\section{Silicon budget for the area gain of hemispherical-grain silicon}

Hemispherical-grain silicon is a surface covered with crystalline silicon domes that have grown at the expense of a deposited amorphous layer. The domes enlarge the surface, and the silicon in them is taken from the layer beneath. A volume balance ties the gain in area to the thickness consumed. The response of the gain to a change of conditions follows from this balance once it is stated which quantities are held fixed.

\subsection{The budget and the packing limit}

The model has five premises.
\begin{enumerate}
\item[(i)] The amorphous layer is initially flat and recedes uniformly by a depth $h$, the consumed thickness, to a plane called the floor. The layer is thicker than $h$. No silicon is exchanged with the gas or the substrate, so all silicon that lay above the floor ends up in the grains.
\item[(ii)] The grains and the amorphous layer have the same density.
\item[(iii)] Each grain is a hemisphere with its centre in the plane of the floor.
\item[(iv)] All grains have the same radius $r$. The grain size is the diameter $2r$.
\item[(v)] Grains may touch but do not overlap.
\end{enumerate}
The area gain $G$ is the exposed silicon area, domes and bare floor together, divided by the projected area. The number of grains per unit projected area is $n$. Both are averages over an unbounded surface.

A cap of height $H$ cut from a sphere of radius $r$ has the curved area and the volume
\begin{equation}
A_{\mathrm{cap}}=2\pi rH,\qquad V_{\mathrm{cap}}=\frac{\pi}{3}H^2(3r-H).
\label{eq:hsg-cap}
\end{equation}
For a hemisphere, $H=r$, these are $2\pi r^2$ and $2\pi r^3/3$. By premises (i) and (ii) the volume of the grains per unit projected area equals the consumed thickness:
\begin{equation}
h=\frac{2\pi}{3}\,n r^3 .
\label{eq:hsg-volume}
\end{equation}
Each grain exposes a dome of area $2\pi r^2$ and hides a footprint of area $\pi r^2$, so its net contribution is $\pi r^2$. In terms of the coverage $\theta$, the fraction of the floor occupied by footprints,
\begin{equation}
G=1+\theta,\qquad \theta=n\pi r^2 .
\label{eq:hsg-cover}
\end{equation}
Elimination of $n$ between Eqs.~(\ref{eq:hsg-volume}) and (\ref{eq:hsg-cover}) gives the silicon budget,
\begin{equation}
G=1+\frac{3h}{2r}.
\label{eq:hsg-budget}
\end{equation}
We call $G-1$ the excess area.

Two hemispheres centred in the same plane overlap if and only if their footprints do. By Thue's theorem, non-overlapping discs of equal radius cover no larger a fraction of the plane than they do in hexagonal close packing. In that arrangement each disc is inscribed in a hexagonal cell of area $2\sqrt3\,r^2$, and the coverage is
\begin{equation}
\theta_0=\frac{\pi}{2\sqrt3}=0.907.
\label{eq:hsg-theta}
\end{equation}
Since $\theta=3h/(2r)$, the condition $\theta\le\theta_0$ limits both the consumed thickness and the gain:
\begin{equation}
h\le\frac{\pi r}{3\sqrt3},\qquad G\le G_0=1+\frac{\pi}{2\sqrt3}=1.907.
\label{eq:hsg-limit}
\end{equation}
Equations~(\ref{eq:hsg-budget}) and (\ref{eq:hsg-limit}) hold under premises (i) to (v).

\subsection{The reference state and the question}

Take close-packed grains of diameter 30~nm, so that $r_0=15$~nm. Each grain occupies a cell of area $1/n_0=779\ \mathrm{nm}^2$. The consumed thickness is $h_0=\pi r_0/(3\sqrt3)=9.07$~nm, and the gain is $G_0$. The tops of the grains stand $r_0-h_0=5.93$~nm above the original surface.

Starting each time from this state, what are the sign and the size of $\Delta G=G-G_0$ under the following changes?
\begin{enumerate}
\item The consumed thickness is lowered by the fraction $f=20\,\%$ at fixed grain radius.
\item It is lowered by the same fraction with the grain sites fixed.
\item It is raised by the same fraction with the grain sites fixed.
\item The grain diameter is raised to 40~nm, or lowered to 20~nm, at fixed consumed thickness.
\item The grains keep their radius and are packed as densely as a clear gap $s=3$~nm between neighbours allows.
\item The largest hemisphere that fits is added in each hollow between the grains.
\item The centres of the grains are raised above the floor, or lowered beneath it, by half a radius, with sites and radius of curvature fixed.
\item The grains are denser than the amorphous layer by an assumed fraction $\varepsilon=2\,\%$, with sites and consumed thickness fixed.
\end{enumerate}
Changes 1, 2, 4 and 5 are treated within the five premises. Each of the others replaces one premise, and the balance has to be drawn up again.

\subsection{Change 1: less silicon at fixed radius}

\paragraph{Reasoning.} Every grain costs the same volume and adds the same area as before. Less silicon therefore means proportionally fewer grains, and the excess area falls by the fraction $f$. The prediction is $\Delta G=-f\theta_0=-0.181$. The term unity in $G$ does not respond, so $G$ falls by a smaller fraction than $h$.

\paragraph{Calculation.} With $h=(1-f)h_0=7.26$~nm and $r=r_0$, Eq.~(\ref{eq:hsg-budget}) gives $G=1.726$. This agrees with the prediction because the budget is linear in $h$ at fixed radius, with slope
\begin{equation}
\left(\frac{\partial G}{\partial h}\right)_{r}=\frac{3}{2r}.
\label{eq:hsg-slope-r}
\end{equation}
The relative loss of gain is $f\theta_0/(1+\theta_0)=9.51\,\%$, less than half the relative reduction of $h$.

\subsection{Change 2: less silicon on fixed sites}

\paragraph{Reasoning.} The number of grains is now fixed, so each grain is smaller. Its volume is proportional to $h$, its radius to $h^{1/3}$ and its net area to $h^{2/3}$. The gain falls, but by less than in change 1, because smaller grains supply more area per unit volume. To first order in $f$ the prediction is $\Delta G\approx-\tfrac23 f\theta_0=-0.121$.

\paragraph{Calculation.} At $n=n_0$ and $h\le h_0$, Eqs.~(\ref{eq:hsg-volume}) and (\ref{eq:hsg-cover}) give
\begin{equation}
r=r_0\left(\frac{h}{h_0}\right)^{1/3},\qquad
G=1+\theta_0\left(\frac{h}{h_0}\right)^{2/3},\qquad
\left(\frac{\partial G}{\partial h}\right)_{n}=\frac1r .
\label{eq:hsg-sites}
\end{equation}
The radius shrinks to 13.9~nm, the gain is $G=1.782$, and $\Delta G=-0.125$. The loss exceeds the first-order prediction because the slope $1/r$ steepens as the grains shrink. Changes 1 and 2 consume the same silicon and give different gains: the consumed thickness fixes the gain once the radius or the number of grains is also specified.

\subsection{Change 3: more silicon on fixed sites}

\paragraph{Reasoning.} The grains already touch, so additional silicon violates premise (v). We replace that premise by taking the solid above the floor to be the union of hemispheres of radius $xr_0$, with $x>1$, centred on the same sites in the plane of the floor. Buried interfaces between grains do not count as area. Each grain is then bounded by the six vertical walls of its hexagonal cell, each at a distance $r_0$ from its centre.

Let the radius grow by a small amount $\delta$. To first order a free dome would gain the area $4\pi r_0\delta$. Each wall, however, cuts off half of a cap of height $\delta$, of area $\pi r_0\delta$ by Eq.~(\ref{eq:hsg-cap}), and the spreading footprint hides a further $2\pi r_0\delta$ of floor. The net change per cell is $(4-6-2)\pi r_0\delta=-4\pi r_0\delta$, for an added volume $2\pi r_0^2\delta$. Their ratio is the slope just beyond contact,
\begin{equation}
\left.\frac{dG}{dh}\right|_{h\to h_0^+}=-\frac{2}{r_0}.
\label{eq:hsg-slope-over}
\end{equation}
More silicon thus lowers the gain, and the first-order prediction is $\Delta G\approx-2fh_0/r_0=-0.242$.

\paragraph{Calculation.} The six half caps have height $(x-1)r_0$. They are disjoint as long as the footprint does not pass the corners of the cell, that is, for $1\le x\le2/\sqrt3$. Subtracting their volume from that of the hemisphere gives
\begin{equation}
\frac{h}{h_0}=x^3-\frac32\,(x-1)^2(2x+1).
\label{eq:hsg-h-over}
\end{equation}
The derivative of the right side, $3x(3-2x)$, is positive in this range, and $h/h_0$ reaches 1.42 at its upper end.

The exposed part of the dome has the area $[2\pi x^2-6\pi x(x-1)]\,r_0^2$. The footprint within the cell is a disc less six circular segments and has the area $[\pi x^2-6\sigma(x)]\,r_0^2$, where
\begin{equation}
\sigma(x)=x^2\arccos\frac1x-\sqrt{x^2-1}
\label{eq:hsg-segment}
\end{equation}
is the area of one segment in units of $r_0^2$. The dome area minus the footprint, divided by the cell area, is the excess area. Hence
\begin{equation}
G=1+\frac{\pi x(6-5x)+6\sigma(x)}{2\sqrt3},\qquad
\frac{dG}{dx}=\frac{6\pi-10\pi x+12x\arccos(1/x)}{2\sqrt3}.
\label{eq:hsg-G-over}
\end{equation}
For $h=(1+f)h_0=10.9$~nm, Eq.~(\ref{eq:hsg-h-over}) has the root $x=1.069$ in the allowed range. Then $G=1.695$ and $\Delta G=-0.212$. The surplus of silicon costs more area than the equal deficit of change 2. Equation~(\ref{eq:hsg-sites}), continued past contact, would give $G=2.024$ and so the wrong sign of the response.

Since $\arccos(1/x)\le\pi/6$ in the allowed range, the numerator of $dG/dx$ is at most $6\pi-8\pi x$, which is negative. On fixed hexagonal sites the gain therefore rises up to contact and falls from there until the floor is covered. The reference state is a maximum with a corner, at which the slope jumps from $1/r_0$ to $-2/r_0$.

The plot below shows the gain against the consumed thickness on the fixed sites, $n=n_0$, and at the fixed radius $r_0=15$~nm, with changes 1 to 3 marked as points. Below contact the fixed sites give the larger gain for the same silicon, and the curves meet at $h_0=9.07$~nm and $G_0=1.907$. Beyond contact the gain of the merging grains falls, while Eqs.~(\ref{eq:hsg-budget}) and (\ref{eq:hsg-sites}), continued outside their range of validity, go on rising.

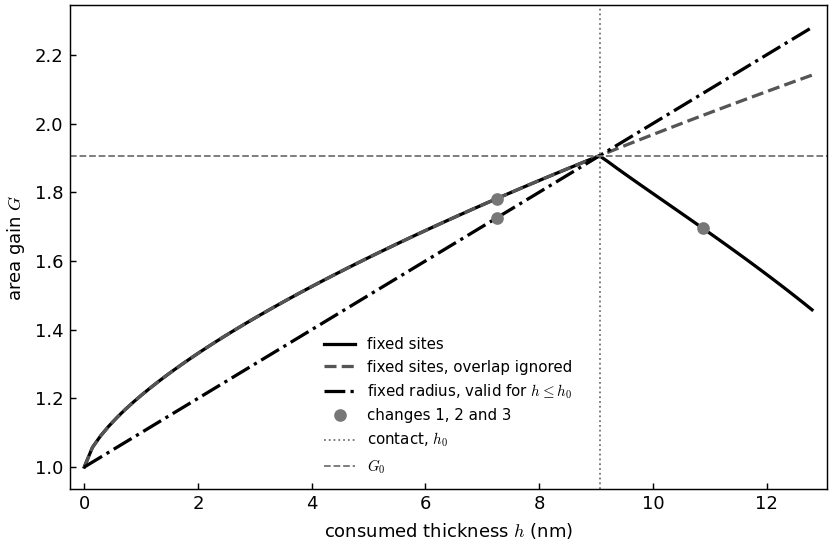

\subsection{Change 4: another grain size at fixed consumed thickness}

\paragraph{Reasoning.} At fixed volume the number of grains varies as $r^{-3}$ and the net area of each as $r^2$, so the excess area varies as $1/r$. Larger grains lower the gain. To first order in the change of radius, $\Delta G\approx-\theta_0(r-r_0)/r_0=-0.302$ for the diameter of 40~nm. Because $1/r$ is convex, the full loss must be smaller than this. Smaller grains would need a higher coverage, and the reference state is already at the limit.

\paragraph{Calculation.} With $r=20$~nm and $h=h_0$, Eq.~(\ref{eq:hsg-budget}) gives $G=1.680$ and $\Delta G=-0.227$. The number of grains falls to 42.2\,\% of $n_0$. Close packing of these larger grains would consume 12.1~nm and would restore the gain to $G_0$.

For the diameter of 20~nm the budget demands $\theta=3h_0/(2r)=1.36$, which exceeds $\theta_0$. No arrangement that obeys the five premises has this radius and this consumed thickness. Such grains reach close packing at $h=6.05$~nm, again with the gain $G_0$. At the close-packed limit the grain size sets the silicon required, in proportion to $r$, and leaves the gain unchanged.

\subsection{Change 5: a clear gap between the grains}

\paragraph{Reasoning.} The distance between neighbouring centres grows from $2r_0$ to $2r_0+s$, by the fraction $s/(2r_0)$. The number of grains per unit area varies as the inverse square of this distance, so to first order it falls by the fraction $s/r_0$. The excess area and the consumed thickness fall by the same fraction, and $\Delta G\approx-\theta_0s/r_0=-0.181$.

\paragraph{Calculation.} A gap of at least $s$ between all grains means that discs of radius $r+s/2$ about their centres do not overlap. Thue's theorem applied to these discs gives $n\pi(r+s/2)^2\le\theta_0$, and therefore
\begin{equation}
G\le1+\frac{\theta_0}{[1+s/(2r)]^2},\qquad
h\le\frac{\pi r}{3\sqrt3\,[1+s/(2r)]^2}.
\label{eq:hsg-gap}
\end{equation}
At the densest packing with $r=r_0$ the gain is $G=1.750$, so that $\Delta G=-0.157$, and the consumed thickness is 7.50~nm. The gap introduces a second length, and the limiting gain now increases with grain size. With the same gap, grains of diameter 40~nm reach $G=1.785$ and consume 10.5~nm.

\subsection{Change 6: small grains in the hollows}

\paragraph{Reasoning.} This change removes premise (iv). The centre of a hollow lies at a distance $2r_0/\sqrt3$ from the centres of its three neighbours, so the largest hemisphere that fits has the radius $kr_0$, with
\begin{equation}
k=\frac{2}{\sqrt3}-1=0.155.
\label{eq:hsg-k}
\end{equation}
Adjacent hollows are $2r_0/\sqrt3$ apart, which is more than $2kr_0$, so the small grains do not overlap one another. Each large grain borders six hollows and each hollow is shared by three grains, which makes two small grains per large one. Net areas scale as the square of the radius and volumes as its cube. The excess area should thus rise by the fraction $2k^2=4.79\,\%$, giving $\Delta G=2k^2\theta_0=+0.043$, while the consumed thickness rises by the fraction $2k^3=0.740\,\%$.

\paragraph{Calculation.} For a mixture of radii, Eqs.~(\ref{eq:hsg-volume}) and (\ref{eq:hsg-cover}) become $h=\tfrac{2\pi}{3}n\langle r^3\rangle$ and $G=1+n\pi\langle r^2\rangle$, where the brackets denote averages over the number of grains. The budget keeps its form with an effective radius:
\begin{equation}
G=1+\frac{3h}{2r_{32}},\qquad r_{32}=\frac{\langle r^3\rangle}{\langle r^2\rangle}.
\label{eq:hsg-mixture}
\end{equation}
Here $r_{32}=r_0(1+2k^3)/(1+2k^2)=14.4$~nm and $h=(1+2k^3)h_0=9.14$~nm. These give $G=1.950$, as predicted. Silicon placed in the small grains yields $1/k=6.46$ times as much excess area per unit volume as silicon in the large ones.

The gain exceeds $G_0$, which shows that the bound in Eq.~(\ref{eq:hsg-limit}) depends on the premise of equal radii. The relation $G=1+\theta$ holds for any mixture of non-overlapping hemispheres, and since $\theta\le1$, every such mixture has $G\le2$.

\subsection{Change 7: grains that are not hemispheres}

\paragraph{Reasoning.} In place of premise (iii), let each grain be the part above the floor of a sphere whose centre lies at a height $z$, with $-r<z<r$. Overhanging surfaces and the floor beneath them count as exposed. Spheres of radius $r_0$ on the reference sites touch at their equators whatever the value of $z$, so the grains do not overlap.

Raising the centre by a small $z$ inserts a band at the equator, of area $2\pi r_0z$ and volume $\pi r_0^2z$, and leaves the footprint unchanged to first order. Hence $\Delta G\approx2\theta_0z/r_0$ and $\Delta h\approx\theta_0z$. For $z=\pm r_0/2$ the predictions are $\Delta G\approx\pm0.907$ and $\Delta h\approx\pm6.80$~nm.

\paragraph{Calculation.} The grain is a cap of height $H=r+z$ with a footprint of area $\pi(r^2-z^2)$. By Eq.~(\ref{eq:hsg-cap}) its net area is $2\pi r(r+z)-\pi(r^2-z^2)=\pi(r+z)^2$ and its volume is $\pi(r+z)^2(2r-z)/3$. The ratio of the two gives the budget
\begin{equation}
G=1+\frac{3h}{2r-z},
\label{eq:hsg-shape}
\end{equation}
which reduces to Eq.~(\ref{eq:hsg-budget}) at $z=0$. On the reference sites, with $\zeta=z/r_0$,
\begin{equation}
G=1+\theta_0(1+\zeta)^2,\qquad h=h_0(1+\zeta)^2\left(1-\frac{\zeta}{2}\right).
\label{eq:hsg-shape-sites}
\end{equation}
For $\zeta=1/2$ the excess area is multiplied by $9/4$ and the consumed thickness by $27/16$. This gives $G=3.041$ and $\Delta G=+1.134$ at $h=15.3$~nm. For $\zeta=-1/2$ the factors are $1/4$ and $5/16$, which give $G=1.227$ and $\Delta G=-0.680$ at $h=2.83$~nm.

In both cases the gain lies above the first-order prediction by $\theta_0\zeta^2=0.227$. This term is the floor uncovered as the footprint shrinks by $\pi z^2$, which happens for either sign of $z$.

\subsection{Change 8: grains denser than the amorphous layer}

\paragraph{Reasoning.} In place of premise (ii), the ratio of the density of the grains to that of the layer is $1+\varepsilon$. The same number of atoms then fills a volume smaller by the fraction $\varepsilon$, to first order. On fixed sites this acts like the deficit of change 2, so $\Delta G\approx-\tfrac23\varepsilon\theta_0=-0.0121$. The grains shrink away from contact, and premise (v) remains satisfied.

\paragraph{Calculation.} Conservation of atoms now reads $h=(1+\varepsilon)\,\tfrac{2\pi}{3}nr^3$, while Eq.~(\ref{eq:hsg-cover}) is unchanged. Therefore
\begin{equation}
G=1+\frac{3h}{2(1+\varepsilon)r},\qquad h\le(1+\varepsilon)\frac{\pi r}{3\sqrt3}.
\label{eq:hsg-density}
\end{equation}
At $n=n_0$ and $h=h_0$ the radius is $r_0(1+\varepsilon)^{-1/3}=14.9$~nm. With the assumed $\varepsilon$ the model gives $G=1.895$ and $\Delta G=-0.0119$. Consuming $(1+\varepsilon)h_0=9.25$~nm restores contact and the gain $G_0$. The density ratio changes the silicon needed to reach the packing limit and does not enter the limiting gain.

\subsection{The responses compared}

The table lists the consumed thickness and the gain after each change, with the predicted and the calculated response.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $h$ (nm) & $G$ & $\Delta G$, predicted & $\Delta G$, calculated\\
\hline
Reference state & 9.07 & 1.907 & -- & --\\
1. Less silicon, fixed radius & 7.26 & 1.726 & $-0.181$ & $-0.181$\\
2. Less silicon, fixed sites & 7.26 & 1.782 & $-0.121$ & $-0.125$\\
3. More silicon, fixed sites & 10.88 & 1.695 & $-0.242$ & $-0.212$\\
4. Larger grains & 9.07 & 1.680 & $-0.302$ & $-0.227$\\
5. Clear gap & 7.50 & 1.750 & $-0.181$ & $-0.157$\\
6. Filled hollows & 9.14 & 1.950 & $+0.043$ & $+0.043$\\
7. Centres raised & 15.30 & 3.041 & $+0.907$ & $+1.134$\\
7. Centres lowered & 2.83 & 1.227 & $-0.907$ & $-0.680$\\
8. Denser grains & 9.07 & 1.895 & $-0.012$ & $-0.012$\\
\hline
\end{tabular}
\end{center}

Within the five premises no change can raise the gain above that of the reference state, by Eq.~(\ref{eq:hsg-limit}), and growing the grains into one another lowers it as well. The two entries with a positive response both alter the geometry on which the bound rests. Filling the hollows gives up equal radii and remains subject to $G\le2$. Raising the centres gives up the hemispherical shape and carries the gain beyond 2, at the cost of 68.8\,\% more consumed silicon.